Trion and biexciton yields of a quantum dot by statistical scaling

1. What I want, and the notation

I want the emission yields of the charged and doubly excited states of a quantum dot in terms of three rates, and from them the yield of a layer of such dots under steady injection.

The states are named by their carriers:
X: one electron, one hole (exciton)
X⁻: two electrons, one hole (negative trion)
X⁺: one electron, two holes (positive trion)
XX: two electrons, two holes (biexciton)

All rates are probabilities per unit time for one dot. I write k_r for the radiative rate of X, γ₋ and γ₊ for the Auger rates of X⁻ and X⁺, and γ_XX for the Auger rate of XX. Γ with the same label is the total decay rate of a state. A yield Q is the probability that the next recombination event out of a state emits a photon. For XX this refers to the step XX → X; the photon that the remaining exciton may emit later is booked under X.

2. Premises

P1. The carriers occupy one electron level and one hole level, each twofold degenerate. So each level holds at most two carriers.

P2. Spin relaxation is fast compared with recombination and leaves each of X, X⁻ and X⁺ in a uniform mixture of its degenerate configurations. There are four configurations for X, two for each trion and one for XX.

P3. A spectator carrier changes neither the matrix elements of a process nor the density of its final states. This is the premise that turns the problem into counting.

P4. Recombination is either radiative or Auger. In an Auger event an electron and a hole recombine and hand their energy to a third carrier. The hot carrier stays in its dot and cools before anything else happens there.

P5. The dots are independent: they exchange neither energy nor charge, and they do not reabsorb each other's light.

3. Radiative rates

Let e_s remove an electron from configuration s = 1, 2 and let h_t remove a hole from configuration t = 1, 2. Emission into photon mode q acts on the carriers through

P_q = Σ_s Σ_t M_q,st h_t e_s.

I absorb the constants of Fermi's golden rule and the photon density of states into M. The emission rate from a state ψ is then the sum of |⟨f|P_q|ψ⟩|² over modes q and final carrier states f. By completeness of the final states this equals Σ_q ⟨ψ|P_q† P_q|ψ⟩, the squared length of P_q|ψ⟩ summed over modes. I define

S = Σ_q Σ_s Σ_t |M_q,st|².

Exciton. From the configuration (s,t), P_q leaves an empty dot with amplitude M_q,st, up to a sign. The rate is Σ_q |M_q,st|². Averaging over four equally likely configurations gives

k_r = S/4.

A uniform mixture is proportional to the unit matrix, so this average is the same in any orthonormal basis of the four configurations. I may therefore use it even when the energy eigenstates of X are superpositions of the (s,t) configurations.

Negative trion. Both electron configurations are filled and the hole sits in t. The two terms s = 1 and s = 2 leave different electrons behind. Their final states are orthogonal, so their squares add without interference and the rate is Σ_q Σ_s |M_q,st|². Averaging over the two values of t gives

k_r(X⁻) = S/2 = 2k_r.

Positive trion. Exchanging the roles of electrons and holes gives k_r(X⁺) = S/2 = 2k_r.

Biexciton. All four configurations are filled. The four terms of P_q leave four different electron-hole pairs, which are again orthogonal. Hence

k_r(XX) = S = 4k_r.

The four results have the common form k_r(N_e, N_h) = N_e N_h k_r, with N_e electrons and N_h holes. The k_r in this rule is the configuration-averaged exciton rate, not the rate of a single bright configuration.

4. Auger rates

An Auger event needs three carriers, so X has none.

Hot-electron process. Two electrons and one hole go in, and one electron in a high state f comes out. Either electron may be the one that recombines. Both alternatives lead to the same set of final states, so I add their amplitudes before squaring and count the electron pair once. With g_f,t for the resulting total amplitude, the part of the operator acting on the initial carriers is

B_f = Σ_t g_f,t h_t e_2 e_1.

For X⁻ with its hole in t, the rate is Σ_f |g_f,t|². Averaging over t gives

γ₋ = ½ Σ_f (|g_f,1|² + |g_f,2|²).

For XX, the term t consumes the hole in t and leaves the other one behind. The two terms have orthogonal final states, so the hot-electron rate of XX is

Σ_f (|g_f,1|² + |g_f,2|²) = 2γ₋.

The factor 2 counts the holes that can complete the one electron pair.

Hot-hole process. Here two holes and one electron go in and a hot hole comes out. Exchanging electrons and holes in the argument gives the rate γ₊ for X⁺ and 2γ₊ for XX. X⁻ has a single hole and cannot take this path, just as X⁺ cannot take the hot-electron path.

In XX both processes are open. One ends with a hot electron and the other with a hot hole, so their final states are orthogonal and their rates add:

γ_XX = 2(γ₊ + γ₋).

This is the Auger superposition rule. If γ₊ = γ₋ = γ, it gives γ_XX = 4γ.

5. Yields of the single states

Take a dot in X⁻ at time 0. It is still in X⁻ at time t with probability exp(−Γ₋t), where Γ₋ = 2k_r + γ₋. The probability that it leaves by a photon is

Q₋ = ∫₀^∞ 2k_r exp(−Γ₋t) dt = 2k_r/(2k_r + γ₋).

The same integral with the rates of the other states gives

Q₊ = 2k_r/(2k_r + γ₊)
Q_XX = 4k_r/(4k_r + γ_XX) = 2k_r/(2k_r + γ₊ + γ₋)
Q_X = 1.

The last line follows from P4, since X has no Auger path.

I can now eliminate the rates. From the trion yields, γ₋/(2k_r) = 1/Q₋ − 1 and γ₊/(2k_r) = 1/Q₊ − 1. From the biexciton yield, 1/Q_XX = 1 + (γ₊ + γ₋)/(2k_r). Inserting the first two into the third gives

1/Q_XX = 1/Q₊ + 1/Q₋ − 1.

So the two trion yields fix the biexciton yield without knowledge of k_r. Since 1/Q₋ − 1 and 1/Q₊ − 1 are not negative, Q_XX exceeds neither trion yield.

The total rates obey a similar relation. With Γ_XX = 4k_r + 2(γ₊ + γ₋) and Γ± = 2k_r + γ±,

Γ_XX = 2(Γ₊ + Γ₋) − 4k_r.

6. Which weights belong in the average

Let π_i be the fraction of all dots found in the excited state i at one instant of the steady state. State i then contributes π_i Γ_i recombination events per unit time and dot, of which π_i Γ_i Q_i emit a photon. I call each recombination event an emission attempt, whether or not it succeeds. The yield of the layer is photons divided by attempts:

η = Σ_i π_i Γ_i Q_i / Σ_i π_i Γ_i = Σ_i w_i Q_i, with w_i = π_i Γ_i / Σ_j π_j Γ_j.

The weights are shares of attempts, not shares of time. A state that decays fast can hold few dots at any instant and still host many of the attempts.

7. Attempts under steady injection

To find the weights I need a model of the pumping. I add two premises.

P6. Fractions f₀, f₋ and f₊ of the dots carry no resident charge, one resident electron and one resident hole. They add up to 1 and do not change in time.

P7. Electron-hole pairs are offered to each dot at a constant rate G. A dot accepts a pair if both its electron level and its hole level have a vacancy. A refused pair leaves the layer without recombining in it.

Neutral dot. It climbs from empty to X to XX at rate G per step, and XX refuses further pairs. Both decay paths of XX lead back to X. Let p₀, p₁ and p₂ be the probabilities of 0, 1 and 2 pairs. In the steady state the upward and downward flows between neighbouring states balance:

G p₀ = k_r p₁
G p₁ = Γ_XX p₂.

With p₀ + p₁ + p₂ = 1 this gives

p₁ = 1/(1 + k_r/G + G/Γ_XX).

The attempt rate is N₀ = k_r p₁ + Γ_XX p₂. By the second balance this is (k_r + G)p₁, so

N₀ = G / (1 + G²/[Γ_XX(k_r + G)]).

Of these attempts a share k_r/(k_r + G) starts from X and a share G/(k_r + G) from XX. The yield of a neutral dot is therefore

Q₀ = (k_r + G Q_XX)/(k_r + G) = 1 − (1 − Q_XX) G/(k_r + G).

It falls as G grows if Q_XX < 1, because a larger share of attempts starts from XX.

Charged dot. A dot with a resident electron becomes X⁻ on accepting a pair. Its electron level is then full, so it refuses further pairs. Balance between the two states gives X⁻ the probability G/(G + Γ₋), and the attempt rate is

N₋ = GΓ₋/(G + Γ₋) = G/(1 + G/Γ₋).

For a resident hole, whose trion fills the hole level, N₊ = G/(1 + G/Γ₊).

Layer. Adding the three kinds of dot gives

η = (f₀N₀Q₀ + f₋N₋Q₋ + f₊N₊Q₊)/(f₀N₀ + f₋N₋ + f₊N₊).

Two limits check the structure. For G → 0 each of the three attempt rates tends to G, and Q₀ tends to 1, so

η → f₀ + f₋Q₋ + f₊Q₊.

In this limit the charge fractions themselves are the weights. For G → ∞ the neutral dots stay in XX and the charged dots stay in their trion states, so

η → [4f₀ + 2(f₋ + f₊)]k_r / (f₀Γ_XX + f₋Γ₋ + f₊Γ₊).

8. Illustration: a layer of CsPbBr₃ nanocrystals

I take cubic CsPbBr₃ nanocrystals of edge a = 10 nm as a model system that obeys P1 to P7. They form a layer one nanocrystal thick in a light-emitting diode, packed face to face, so each covers the area a². The current density is J = 10 A/cm², and I assume that each elementary charge q of the current offers one electron-hole pair to the layer. Then

G = J a²/q = 0.0624 ns⁻¹.

The remaining inputs are assumed parameters of the model:
k_r = 0.2 ns⁻¹
γ₋ = 1.2 ns⁻¹
γ₊ = 0.6 ns⁻¹
f₋ = 0.2, f₊ = 0.05, hence f₀ = 0.75

Rates. The superposition rule gives γ_XX = 2(γ₊ + γ₋) = 3.60 ns⁻¹. The total rates are
Γ₋ = 1.60 ns⁻¹
Γ₊ = 1.00 ns⁻¹
Γ_XX = 4.40 ns⁻¹

Yields of the single states:
Q₋ = 0.250
Q₊ = 0.400
Q_XX = 0.182

The relation 1/Q_XX = 1/Q₊ + 1/Q₋ − 1 gives the same biexciton yield, 0.182.

Attempt rates per dot:
N₀ = 0.06221 ns⁻¹
N₋ = 0.06007 ns⁻¹
N₊ = 0.05875 ns⁻¹

The neutral dots have the yield Q₀ = 0.805. Splitting their attempts between X and XX gives this budget, where "lost" means the share of all attempts that end in an Auger event:

X: share of attempts 0.577, photons 0.577, lost 0
XX: share of attempts 0.180, photons 0.0327, lost 0.147
X⁻: share of attempts 0.195, photons 0.0488, lost 0.146
X⁺: share of attempts 0.0477, photons 0.0191, lost 0.0286

The photon column adds up to the yield of the layer:

η = 0.678 photons per accepted pair.

The low-injection limit with the same charge fractions is 0.820. The value at the chosen current is lower, because part of the attempts of the neutral dots now starts from XX.

The passage of η between its two limits in section 7, G → 0 and G → ∞, is plotted here against the current density J, with a, k_r, γ₋, γ₊ and the charge fractions held at the values above. The yield falls steadily from 0.820 towards 0.191, and the chosen current of 10 A/cm² already lies on the descent.

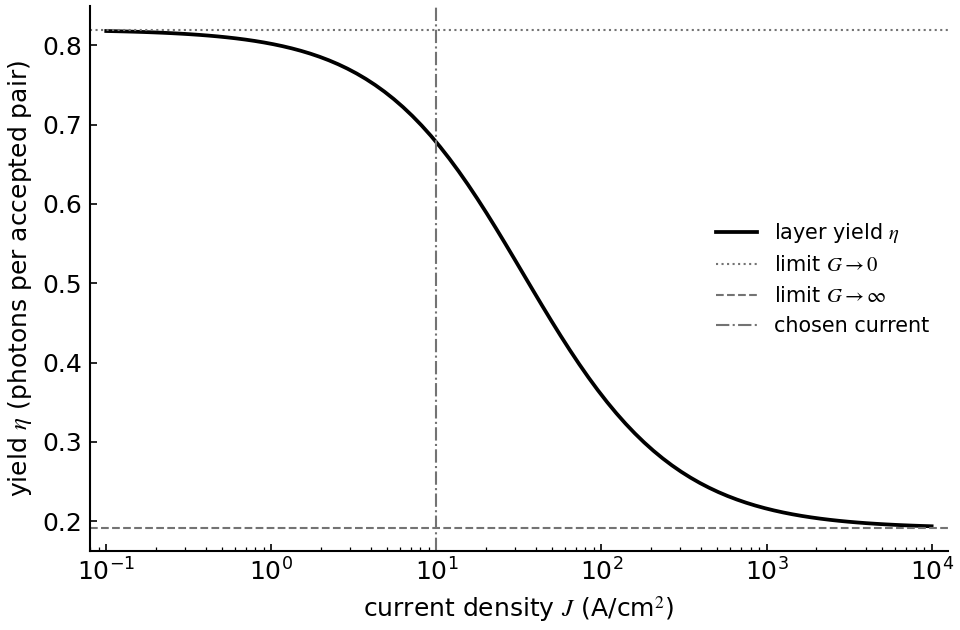

Had I weighted the yields of the excited states by the time spent in them, with π_i in place of π_iΓ_i, I would have found 0.950. That is too high: in this model the trions and the biexciton decay faster than the exciton, so time weighting gives their attempts too little weight.

Some offered pairs are refused by full dots. The accepted fraction is (f₀N₀ + f₋N₋ + f₊N₊)/G = 0.987, so the layer emits 0.669 photons per offered pair.